# Power-law trap generation from a spread of bond energies

A bond population with a single breaking cross-section produces traps along a saturating exponential. This guide derives how an exponential spread of barriers turns that curve into a power of the injected fluence, and how temperature sets the power. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. A gate oxide contains precursor bonds. Each has a barrier $E$ against breaking, with $0\le E\le E_m$. The number of precursors per volume and per energy before stress is
$$g(E)=g_0\,e^{E/E_0},\qquad 0\le E\le E_m,$$
and zero outside this range.
2. The stress is measured by the fluence $F$, the number of electrons injected per area since the stress began.
3. A surviving precursor of barrier $E$ breaks during the fluence step $dF$ with probability $\sigma(E)\,dF$, where
$$\sigma(E)=\sigma_0\,e^{-E/kT}.$$
4. Bonds break independently. Each broken bond is one trap, no trap exists at $F=0$, and no bond is repaired.
5. The temperature $T$ is constant during a stress. The parameters $g_0$, $E_0$, $E_m$ and $\sigma_0$ depend on neither $F$ nor $T$.

Two dimensionless quantities carry the derivation:
$$a=\frac{kT}{E_0},\qquad x=\sigma_0F.$$
The premise on the first is $0<a<1$: the Boltzmann factor falls with $E$ faster than the precursor density rises.

## Step 1: one barrier energy

Let $n(E,F)$ be the density per energy of precursors that survive to fluence $F$. Premise 3 gives
$$\frac{\partial n}{\partial F}=-\sigma(E)\,n,\qquad n(E,0)=g(E).$$

**Predict:** what fraction of the bonds at barrier $E$ has broken by fluence $F$?

Since $\sigma$ does not depend on $F$, the solution is $n=g(E)\,e^{-\sigma(E)F}$. The broken fraction is therefore
$$1-e^{-u},\qquad u(E)=\sigma(E)F=x\,e^{-E/kT}.$$
For $u\ll1$ the fraction reduces to $u$, which is linear in fluence. For $u\gg1$ it tends to 1. No single barrier energy gives a power between these two limits.

## Step 2: add all barrier energies

Independent breaking lets the contributions add. The trap density per volume is
$$N(F)=\int_0^{E_m}g_0\,e^{E/E_0}\left[1-\exp\!\left(-x\,e^{-E/kT}\right)\right]dE.$$

**Predict:** at a given fluence, which barriers are mostly broken and which are mostly intact?

The dividing line is $u=1$, which lies at
$$E_*=kT\ln x.$$
It falls inside the energy range when $1<x<e^{E_m/kT}$. Well below $E_*$ the bonds are broken, and well above it they survive. Raising the fluence moves this front to higher barriers, by $kT\ln10$ for each factor of ten.

## Step 3: estimate the answer with a sharp front

Replace the broken fraction by 1 below $E_*$ and by 0 above it.

**Predict:** how does the resulting trap density depend on $x$?

The integral is elementary:
$$N_{\text{sharp}}=\int_0^{E_*}g_0\,e^{E/E_0}\,dE=g_0E_0\left(e^{E_*/E_0}-1\right)=g_0E_0\left(x^{a}-1\right).$$
The last equality uses $E_*/E_0=(kT/E_0)\ln x=a\ln x$.

The power law is already visible. The front advances as the logarithm of the fluence, while the number of bonds it meets grows exponentially with energy. The exponential of a logarithm is a power.

The estimate has replaced a smooth front by a step. At an energy $\delta$ above $E_*$, the exposure is $u=e^{-\delta/kT}$, so the front has an energy scale $kT$. The precursor density changes on the scale $E_0$. Their ratio is $a$, so the correction for the smooth front must be a function of $a$ once the ends of the energy range no longer matter. The next steps find it.

## Step 4: use the exposure as the variable

**Predict:** if $u$ replaces $E$ as the integration variable, what becomes of $e^{E/E_0}$?

Inverting $u=x\,e^{-E/kT}$ gives
$$E=kT\ln\frac{x}{u},\qquad dE=-kT\,\frac{du}{u},\qquad e^{E/E_0}=\left(\frac{x}{u}\right)^{a}.$$
The limits also change. The energy $E=0$ becomes $u=x$, and the energy $E=E_m$ becomes
$$u_m=x\,e^{-E_m/kT}.$$
The minus sign in $dE$ reverses the limits, so
$$N=g_0\,kT\,x^a\int_{u_m}^{x}u^{-1-a}\left(1-e^{-u}\right)du.$$
With $kT=aE_0$ this becomes
$$N=g_0E_0\,a\,x^a\int_{u_m}^{x}u^{-1-a}\left(1-e^{-u}\right)du.$$
No approximation has been made since the premises. The fluence appears in the prefactor $x^a$ and in the two limits. A pure power law follows if the limits can be moved to $0$ and $\infty$ at little cost.

## Step 5: evaluate the integral between 0 and infinity

Define
$$J(a)=\int_0^\infty u^{-1-a}\left(1-e^{-u}\right)du.$$

**Predict:** for which values of $a$ does this integral converge?

Near $u=0$, the bracket behaves as $u$ and the integrand as $u^{-a}$, which is integrable for $a<1$. At large $u$, the bracket tends to 1 and the integrand behaves as $u^{-1-a}$, which is integrable for $a>0$. The premise $0<a<1$ meets both requirements.

Integrate by parts, using $-u^{-a}/a$ as the antiderivative of $u^{-1-a}$:
$$J(a)=\left[-\frac{u^{-a}}{a}\left(1-e^{-u}\right)\right]_0^\infty+\frac1a\int_0^\infty u^{-a}e^{-u}\,du.$$
The boundary term vanishes at infinity because $u^{-a}\to0$. It vanishes at zero because $0\le1-e^{-u}\le u$, which bounds its magnitude by $u^{1-a}/a\to0$. The remaining integral is the definition of the gamma function at argument $1-a$. Hence
$$J(a)=\frac{\Gamma(1-a)}{a}.$$

Insert this in place of the finite integral and call the result $N_{\text{p}}$:
$$N_{\text{p}}=g_0E_0\,\Gamma(1-a)\,(\sigma_0F)^a.$$
Compared with the power term of the sharp-front estimate, the smooth front contributes the factor $\Gamma(1-a)$. It remains to determine when $N_{\text{p}}$ represents $N$.

## Step 6: account for the two edges

The finite integral equals $J(a)$ minus the parts outside its limits. Therefore
$$N=N_{\text{p}}-g_0E_0\,(A+B),$$
with
$$A=a\,x^a\int_x^\infty u^{-1-a}\left(1-e^{-u}\right)du,\qquad B=a\,x^a\int_0^{u_m}u^{-1-a}\left(1-e^{-u}\right)du.$$

**Predict:** which edge of the barrier distribution does each term represent?

Exposures above $x$ belong to $E<0$, so $A$ removes fictitious bonds below the lower edge. Exposures below $u_m$ belong to $E>E_m$, so $B$ removes fictitious bonds above the cut-off.

For $A$, every $u$ in the integral satisfies $1-e^{-x}\le1-e^{-u}<1$. Since
$$a\,x^a\int_x^\infty u^{-1-a}\,du=1,$$
it follows that
$$1-e^{-x}\le A<1.$$
For $B$, the inequality $1-e^{-u}<u$ for $u>0$ gives
$$0<B<a\,x^a\int_0^{u_m}u^{-a}\,du=\frac{a\,x^a\,u_m^{1-a}}{1-a}.$$

Divide both terms by $\Gamma(1-a)x^a$ and use $(1-a)\Gamma(1-a)=\Gamma(2-a)$:
$$0<\frac{N_{\text{p}}-N}{N_{\text{p}}}<\frac{1}{\Gamma(1-a)\,x^a}+\frac{a\,u_m^{1-a}}{\Gamma(2-a)}.$$

## Step 7: state the result with its range

When both terms on the right are small compared with 1,
$$\boxed{N(F)\simeq g_0E_0\,\Gamma\!\left(1-\frac{kT}{E_0}\right)(\sigma_0F)^{kT/E_0}}$$
The conditions are
$$0<a<1,\qquad \Gamma(1-a)(\sigma_0F)^a\gg1,\qquad \frac{a}{\Gamma(2-a)}\left(\sigma_0F\,e^{-E_m/kT}\right)^{1-a}\ll1.$$

**Predict:** is it enough for the fluence to exceed $1/\sigma_0$?

Take $a=1/2$ at $x=1$. The lower edge alone then makes the relative deviation at least $(1-e^{-1})/\Gamma(1/2)=(1-e^{-1})/\sqrt\pi$, which is more than one third. In general $\sigma_0F>1$ does not ensure the second condition: the power $(\sigma_0F)^a$, multiplied by its gamma factor, must be large.

The third condition keeps the error from the upper edge small. If $u_m\gg1$, every class of bonds is nearly exhausted, and $N$ tends to the total precursor density $g_0E_0(e^{E_m/E_0}-1)$.

## Step 8: find the slope on logarithmic axes

The slope at a given fluence is $m=d\ln N/d\ln F$. Since $F\,\partial u/\partial F=u$, differentiating the integral of Step 2 gives
$$F\frac{dN}{dF}=\int_0^{E_m}g(E)\,u\,e^{-u}\,dE=g_0E_0\,a\,x^a\int_{u_m}^{x}u^{-a}e^{-u}\,du.$$
Division by $N$ yields $m$ with both edges included.

**Predict:** does the lower edge make the slope larger or smaller than $a$?

Let
$$x\gg1,\qquad \frac{x^a\,u_m^{1-a}}{1-a}\ll1.$$
Extending the last integral to the limits $0$ and $\infty$ gives $\Gamma(1-a)$. The parts added, multiplied by $x^a$, are smaller than $e^{-x}$ and $x^au_m^{1-a}/(1-a)$, so both are small compared with $A\simeq1$. By the bound of Step 6, $B$ is small compared with $A$ too. Keep $A\simeq1$ and drop $B$ in the density. The result is
$$m\simeq\frac{a}{1-\dfrac{1}{\Gamma(1-a)x^a}}.$$
The denominator is below 1, so under these two conditions the slope lies above $a$, and it is closer to $a$ the larger $\Gamma(1-a)x^a$ is. The lower edge subtracts a constant from the density while leaving its growth unchanged, which steepens the logarithmic curve.

## Step 9: change the temperature

**Predict:** at fixed fluence, does heating change the height of the curve, its slope, or both?

The exponent obeys
$$\frac{da}{dT}=\frac{k}{E_0}>0,$$
so it is proportional to absolute temperature. The height changes too. For $E>0$,
$$\frac{\partial u}{\partial T}=\frac{E}{kT^2}\,u>0,$$
so each such class of bonds has a larger broken fraction at the higher temperature, and $N$ rises.

For two temperatures $T_2>T_1$ that both satisfy the conditions of Step 7,
$$\frac{N_{\text{p}}(T_2)}{N_{\text{p}}(T_1)}=\frac{\Gamma(1-a_2)}{\Gamma(1-a_1)}\,(\sigma_0F)^{a_2-a_1}.$$
Because $a_2>a_1$, this ratio grows with fluence. Within the model, a single multiplicative temperature factor for the trap density cannot serve at all fluences.

## Numerical illustration: a model gate oxide at 400 K

Consider one model oxide at 300 K and at 400 K, stressed to the same fluence $F=$ 10²⁰ $\mathrm{cm^{-2}}$. The assumed parameters are:

- distribution energy $E_0=$ 0.1 eV;
- cut-off $E_m=$ 1 eV;
- density prefactor $g_0=$ 10¹⁷ $\mathrm{cm^{-3}\,eV^{-1}}$;
- cross-section prefactor $\sigma_0=$ 10⁻¹⁵ $\mathrm{cm^2}$.

They give $x=\sigma_0F=$ 1.00 × 10⁵.

**Predict:** by what factor does the exponent rise between the two temperatures?

The factor is the ratio of absolute temperatures, $4/3$. At 400 K,
$$a=\frac{kT}{E_0}$$
equals 0.345, and $\Gamma(1-a)$ equals 1.37. The front lies at $E_*=$ 0.397 eV, below the cut-off. The boxed formula gives $N_{\text{p}}=$ 7.27 × 10¹⁷ $\mathrm{cm^{-3}}$.

The table compares this formula with direct numerical integration over the barrier energies. The slope $m$ includes both edges.

| Quantity | 300 K | 400 K |
|---|---:|---:|
| Exponent $a$ | 0.259 | 0.345 |
| Front energy $E_*$ (eV) | 0.298 | 0.397 |
| Formula $N_{\text{p}}$ ($\mathrm{cm^{-3}}$) | 2.43 × 10¹⁷ | 7.27 × 10¹⁷ |
| Direct integral $N$ ($\mathrm{cm^{-3}}$) | 2.33 × 10¹⁷ | 7.17 × 10¹⁷ |
| Slope $m$ | 0.270 | 0.349 |

At 400 K the lower-edge term in the error bound is 0.0137, and the upper-edge term is 4.01 × 10⁻⁶. Both conditions of Step 7 are met, and the lower edge accounts for nearly all of the difference between the formula and the direct integral.

How closely does the boxed formula follow the direct integral as the fluence changes? The plot shows both against $F$ at 300 K and 400 K, with $E_0=$ 0.1 eV, $E_m=$ 1 eV, $g_0=$ 10¹⁷ $\mathrm{cm^{-3}\,eV^{-1}}$ and $\sigma_0=$ 10⁻¹⁵ $\mathrm{cm^2}$ held fixed. At the low-fluence end the direct integral lies clearly below the straight line of the formula; with rising fluence it approaches that line, which is steeper at the higher temperature.

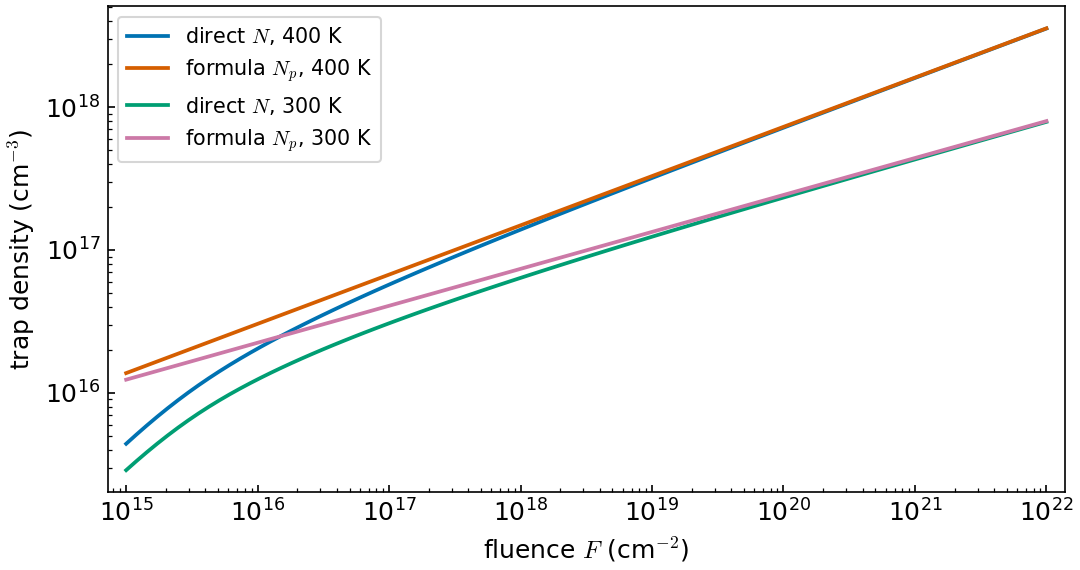

Heating the model oxide from 300 K to 400 K multiplies its directly integrated trap density by 3.08 at this fluence. In the power-law range, a tenfold increase in fluence multiplies the trap density by $10^a$: 1.81 at 300 K and 2.21 at 400 K.